# Sheet density and quantum capacitance of a two-dimensional subband

**Lecturer:** We model a monolayer MoS$_2$ channel by one parabolic conduction subband with its edge at $E_1$. In each of $g$ equivalent valleys the energy is

$$E=E_1+\frac{\hbar^2k^2}{2m},$$

with $\mathbf k$ measured from the valley minimum. Each valley holds two degenerate spin states. The electrons are independent and in equilibrium at temperature $T$ with Fermi level $E_F$. Let $n$ be their number per area and $q>0$ the elementary charge. The quantum capacitance per area is

$$C_q=\frac{d(qn)}{d[(E_F-E_1)/q]}=q^2\frac{dn}{dE_F},$$

where the last derivative holds $E_1$ and $T$ fixed. The claim is

$$D=\frac{gm}{\pi\hbar^2},\qquad n=Dk_BT\ln(1+e^{\eta}),\qquad \eta=\frac{E_F-E_1}{k_BT},$$

$$C_q=q^2D\left[1-e^{-n/(Dk_BT)}\right].$$

**Student:** There is no second plate in that definition. Why is it a capacitance?

**Lecturer:** Raise the electrostatic potential of the channel by $d\varphi$ at fixed $E_F$. The subband edge moves down by $q\,d\varphi$, so $E_F-E_1$ grows by $q\,d\varphi$. The magnitude of the electron charge per area grows by $q\,dn$. The ratio $q\,dn/d\varphi$ is charge per area and per volt, and it equals $q^2\,dn/dE_F$.

**Student:** Does $g$ contain the spin?

**Lecturer:** No, $g$ counts valleys. The factor 2 for spin is already in $D$: one spin state in one valley contributes $m/(2\pi\hbar^2)$, and two of them contribute $m/(\pi\hbar^2)$.

## First derivation: counting states

**Student:** Then derive that density of states before you use it.

**Lecturer:** Put the electrons in a square of side $L$ with periodic boundary conditions. The allowed wave vectors form a square lattice with one point per area $(2\pi/L)^2$. States of energy below $E$ fill a disc of radius $k=\sqrt{2m(E-E_1)}/\hbar$ in each valley. With two spins and $g$ valleys, their number per area of the channel is

$$\frac{N(E)}{L^2}=2g\,\frac{\pi k^2}{(2\pi)^2}=\frac{gk^2}{2\pi}=\frac{gm}{\pi\hbar^2}(E-E_1).$$

The derivative with respect to $E$ is $D=gm/(\pi\hbar^2)$ for $E>E_1$ and zero below.

**Student:** A disc cuts through some of the lattice cells. You replaced a number of points by an area.

**Lecturer:** The error is bounded by the number of cells near the rim. At fixed $k$ that number grows in proportion to $kL$. Divided by $L^2$, it falls as $1/L$, so the formula holds in the limit of a large channel.

**Student:** And the temperature?

**Lecturer:** Each state is occupied with the Fermi-Dirac probability. Hence

$$n=\int_{E_1}^{\infty}\frac{D\,dE}{1+e^{(E-E_F)/k_BT}}.$$

Set $x=(E-E_1)/k_BT$. The integral becomes

$$n=Dk_BT\int_0^\infty\frac{e^{\eta-x}}{1+e^{\eta-x}}\,dx
=Dk_BT\Big[-\ln(1+e^{\eta-x})\Big]_0^\infty .$$

The upper limit gives zero and the lower limit gives $n=Dk_BT\ln(1+e^\eta)$.

**Student:** You integrate to infinity. What changes if the parabola ends at some energy $E_t$?

**Lecturer:** If the states above $E_t$ are removed, the same antiderivative gives the missing density:

$$\delta n=Dk_BT\ln\left[1+e^{(E_F-E_t)/k_BT}\right]<Dk_BT\,e^{(E_F-E_t)/k_BT}.$$

The inequality is $\ln(1+z)<z$ for $z>0$. The stated result takes the limit in which $E_t$ lies infinitely far above $E_F$.

**Student:** Now the capacitance, and please in terms of $n$.

**Lecturer:** Differentiate at fixed $E_1$ and $T$:

$$\frac{dn}{dE_F}=Dk_BT\,\frac{e^\eta}{1+e^\eta}\,\frac{1}{k_BT}=D\left(1-\frac{1}{1+e^\eta}\right).$$

The density formula says $1+e^\eta=e^{n/(Dk_BT)}$. Substitution gives

$$C_q=q^2D\left[1-e^{-n/(Dk_BT)}\right].$$

**Student:** At which density does it reach $q^2D$?

**Lecturer:** At no finite density when $T>0$, because the exponential stays positive. The value $q^2D$ is the limit for $n/(Dk_BT)\to\infty$. A fraction $p<1$ of it is reached at $n=-Dk_BT\ln(1-p)$. In the opposite limit, $n/(Dk_BT)\to0$, the expansion $1-e^{-u}=u+O(u^2)$ gives $C_q\to q^2n/(k_BT)$, and $D$ drops out.

Density $n$, in units of $Dk_BT$ at fixed $D$ and $T$, runs along the horizontal axis of the plot, and $C_q/(q^2D)$ is drawn against it together with its two limits. The full curve leaves the low-density line and bends over towards $q^2D$ without reaching it. The limits cross at $n=Dk_BT$, where the full result is 0.632 of $q^2D$.

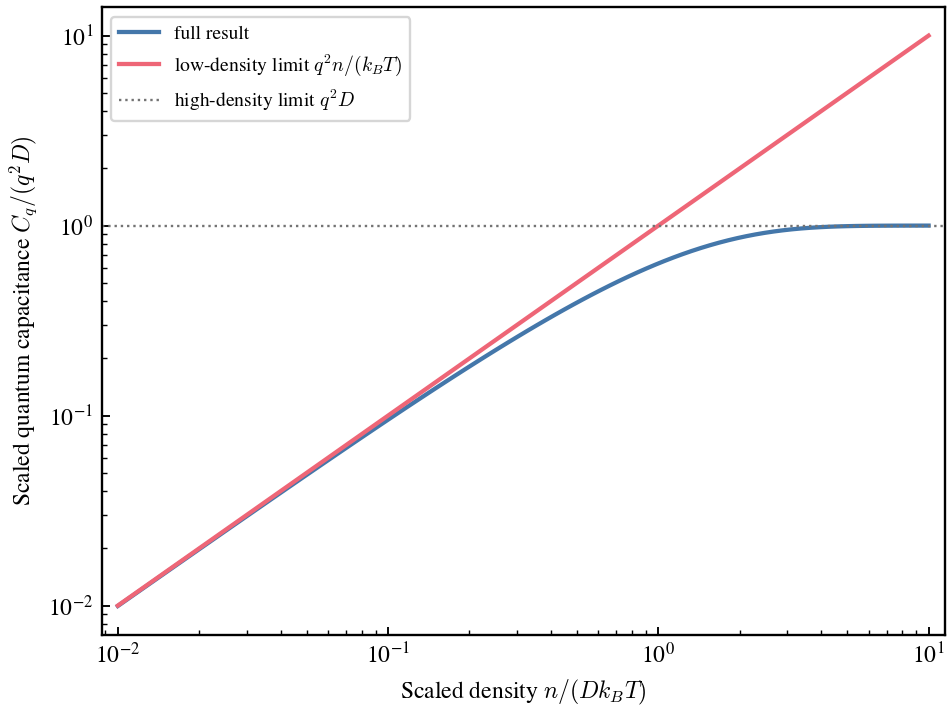

## Second derivation: diffusion in imaginary time

**Student:** Everything there rests on counting points in a disc. Can you reach the result without a density of states?

**Lecturer:** Yes, by working at one point of an infinite plane. Let $h=-\hbar^2\nabla^2/2m$ be the kinetic energy operator of one valley and one spin, and let $\beta=1/(k_BT)$. For independent fermions the density at $\mathbf r$ is the diagonal element of the Fermi operator:

$$n=2g\,\left\langle\mathbf r\left|\frac{1}{e^{\beta h-\eta}+1}\right|\mathbf r\right\rangle .$$

We need two ingredients: the diagonal element of $e^{-\tau h}$, and a way to write the Fermi function as a sum of such exponentials.

**Student:** Start with the exponential.

**Lecturer:** Its kernel $K(\mathbf r,\tau)$, with $\mathbf r$ now the separation of two points, obeys the diffusion equation

$$\frac{\partial K}{\partial\tau}=\frac{\hbar^2}{2m}\nabla^2K,\qquad K\to\delta(\mathbf r)\ \text{ for }\ \tau\to0^+ .$$

The solution is the spreading Gaussian

$$K(\mathbf r,\tau)=\frac{m}{2\pi\hbar^2\tau}\exp\left(-\frac{mr^2}{2\hbar^2\tau}\right).$$

To check it, apply either side of the equation. Both give

$$K\left(-\frac1\tau+\frac{mr^2}{2\hbar^2\tau^2}\right).$$

The integral of $K$ over the plane is 1 at every $\tau>0$, and the width shrinks to zero with $\tau$, so the initial condition holds. At zero separation

$$K(0,\tau)=\frac{m}{2\pi\hbar^2\tau}.$$

Since $h$ has no negative spectrum, $e^{-\tau h}$ is analytic in $\tau$ for $\operatorname{Re}\tau>0$. The Gaussian is analytic there too, so the formula extends to complex $\tau$ with positive real part.

**Student:** Why would you want complex $\tau$? Expand the Fermi function in powers of $e^\eta$ and keep $\tau$ real.

**Lecturer:** The geometric series for the Fermi function at the band edge converges for $e^\eta<1$, which means $E_F<E_1$. We also want $E_F$ inside the subband. An integral covers every real $\eta$ at once. With $s=\tfrac12+it$ and real $y$,

$$\frac{1}{e^y+1}=\frac12\int_{-\infty}^{\infty}\frac{e^{-sy}}{\cosh\pi t}\,dt .$$

**Student:** That one needs a proof.

**Lecturer:** Define

$$J(y)=\int_{-\infty}^{\infty}\frac{e^{-ity}}{\cosh\pi t}\,dt .$$

Close the contour with the line $\operatorname{Im}t=1$, traversed backwards. On that line $\cosh\pi(t+i)=-\cosh\pi t$ and $e^{-i(t+i)y}=e^{y}e^{-ity}$, so the backward line contributes $+e^yJ$. The short vertical sides vanish as they move to infinity, because $1/\cosh\pi t$ decays exponentially there. The one enclosed pole is at $t=i/2$, where the derivative of $\cosh\pi t$ is $\pi i$. Its residue is $e^{y/2}/(\pi i)$. Therefore

$$(1+e^y)J=2\pi i\,\frac{e^{y/2}}{\pi i}=2e^{y/2}.$$

Multiplying $J$ by $\tfrac12e^{-y/2}$ gives $1/(1+e^y)$, which is the identity.

**Student:** Now you put an operator in place of $y$. May you?

**Lecturer:** Put $y=\beta h-\eta$. The spectrum of $h$ is nonnegative and $\operatorname{Re}s=\tfrac12$, so $e^{-s\beta h}$ has norm at most 1. The factor $1/\cosh\pi t$ then makes the integral converge absolutely. The kernel is bounded in magnitude by $m/(2\pi\hbar^2\beta|s|)$, so the diagonal element may be taken inside the integral:

$$n=2g\cdot\frac12\int_{-\infty}^{\infty}\frac{e^{s\eta}}{\cosh\pi t}\,K(0,s\beta)\,dt
=\frac{gm\,k_BT}{\pi\hbar^2}\cdot\frac12\int_{-\infty}^{\infty}\frac{e^{s\eta}}{s\,\cosh\pi t}\,dt .$$

The prefactor is $Dk_BT$, with $D=gm/(\pi\hbar^2)$ now appearing as an abbreviation.

**Student:** That integral looks worse than the first one.

**Lecturer:** Differentiate it before you evaluate it. The derivative with respect to $E_F$ brings down $s/(k_BT)$, and this $s$ cancels the $1/s$ that two-dimensional diffusion supplied:

$$\frac{dn}{dE_F}=D\cdot\frac12\int_{-\infty}^{\infty}\frac{e^{s\eta}}{\cosh\pi t}\,dt=\frac{D}{1+e^{-\eta}} .$$

The last step is the identity at $y=-\eta$. Differentiation under the integral is allowed because the new integrand is bounded by $e^{\eta/2}/\cosh\pi t$, uniformly integrable on any finite range of $\eta$. The capacitance has come first:

$$C_q=\frac{q^2D}{1+e^{-\eta}} .$$

**Student:** And the density? A derivative leaves a constant open.

**Lecturer:** The integral for $n$ carries the factor $e^{\eta/2}$ times a bounded integral, so $n\to0$ for $\eta\to-\infty$. That fixes the constant:

$$n=Dk_BT\int_{-\infty}^{\eta}\frac{e^{v}}{1+e^{v}}\,dv=Dk_BT\ln(1+e^\eta).$$

Hence $e^{-n/(Dk_BT)}=1/(1+e^\eta)$. One minus this is $1/(1+e^{-\eta})$, and the capacitance becomes

$$C_q=q^2D\left[1-e^{-n/(Dk_BT)}\right].$$

**Student:** Isn't $K(0,\tau)$ the density of states in disguise?

**Lecturer:** The two are linked by a Laplace transform:

$$\int_0^\infty D\,e^{-\tau\varepsilon}\,d\varepsilon=\frac D\tau=2g\,K(0,\tau).$$

This link confirms that the routes agree, but neither derivation used it. The first obtained $D$ from lattice points in a disc. The second obtained $K$ from a differential equation, and its thermal step was a contour integral.

## What each route assumes

**Student:** Then separate the premises. Which ones do the routes share?

**Lecturer:** Both use these:

- independent electrons in equilibrium, with one $T$ and one $E_F$;
- one occupied subband, parabolic and isotropic, without an upper end;
- $g$ equivalent valleys and two degenerate spins;
- a subband whose mass and shape stay fixed while $E_F-E_1$ changes.

The first route adds a periodic square and the limit $L\to\infty$, in which a count of points becomes an area. It also uses the Fermi-Dirac occupation of each separate state.

The second route adds an infinite uniform plane and the Fermi operator as the one-particle density matrix. It needs the nonnegative spectrum of $h$, which permits complex $\tau$, and it needs the absolute convergence that lets the integral and the diagonal element change places.

**Student:** Where does each route use the parabola?

**Lecturer:** In the first, the disc area is proportional to $E-E_1$, so $D$ leaves the integral. In the second, $K(0,\tau)$ is proportional to $1/\tau$, so one derivative removes the factor $1/s$.

**Student:** Suppose the masses along $x$ and $y$ differ.

**Lecturer:** The disc becomes an ellipse of area $2\pi\sqrt{m_xm_y}\,(E-E_1)/\hbar^2$. The kernel at zero separation becomes a product of two one-dimensional factors, $\sqrt{m_x/(2\pi\hbar^2\tau)}$ and $\sqrt{m_y/(2\pi\hbar^2\tau)}$. Both routes then replace $m$ by $\sqrt{m_xm_y}$ and keep every other step.

**Student:** And if the two spin states in a valley are split by an energy $\Delta$?

**Lecturer:** Each then contributes half of $D$ with its own edge:

$$n=\tfrac12Dk_BT\left[\ln(1+e^{\eta})+\ln(1+e^{\eta-\Delta/k_BT})\right].$$

For $\Delta>0$ the substitution $1+e^\eta=e^{n/(Dk_BT)}$ no longer holds, so the closed form for $C_q(n)$ requires the degeneracy premise.

## The model channel under a gate

**Student:** Give me numbers, and tell me what the gate sees.

**Lecturer:** Take $T=$ 300 K, an assumed mass of 0.5 free-electron masses and an assumed $g=$ 2. The values below belong to this model channel. They give $D=$ 4.18 × 10¹⁴ eV$^{-1}$ cm$^{-2}$, $Dk_BT=$ 1.08 × 10¹³ cm$^{-2}$ and the limit $q^2D=$ 0.669 F/m$^2$. A fraction $p=$ 0.9 of that limit is reached at $n=$ 2.49 × 10¹³ cm$^{-2}$.

For the gate, assume one ideal metal plate, an insulator without charge, and a channel of zero thickness. The insulator has an assumed relative permittivity of 20 and an assumed thickness of 4 nm, so its capacitance per area is $C_i=$ 0.0443 F/m$^2$. The gate voltage $V_G$, measured from the channel contact, is a constant plus two terms:

$$V_G=V_0+\frac{qn}{C_i}+\frac{E_F-E_1}{q}.$$

Differentiate with respect to the charge $qn$:

$$\frac1C=\frac{dV_G}{d(qn)}=\frac1{C_i}+\frac1{C_q}.$$

Inverting the density formula gives $E_F-E_1=k_BT\ln\left(e^{n/(Dk_BT)}-1\right)$, and the table follows.

| $n$ (cm$^{-2}$) | $E_F-E_1$ (meV) | $C_q/(q^2D)$ | $C_q$ (F/m$^2$) | $C$ (F/m$^2$) |
|---|---|---|---|---|
| 10¹² | −60.3 | 0.0884 | 0.0592 | 0.0253 |
| 5 × 10¹² | −13.7 | 0.371 | 0.248 | 0.0376 |
| 10¹³ | 10.9 | 0.604 | 0.404 | 0.0399 |
| 3 × 10¹³ | 70.2 | 0.938 | 0.628 | 0.0414 |

**Student:** So with enough charge, does $C$ become $C_i$?

**Lecturer:** No. Within the model $C_q$ stays below $q^2D$, so $C$ stays below

$$C_\infty=\frac{C_i\,q^2D}{C_i+q^2D},$$

which is 0.0415 F/m$^2$ here. The finite density of states keeps the gate capacitance below that of the insulator at every density.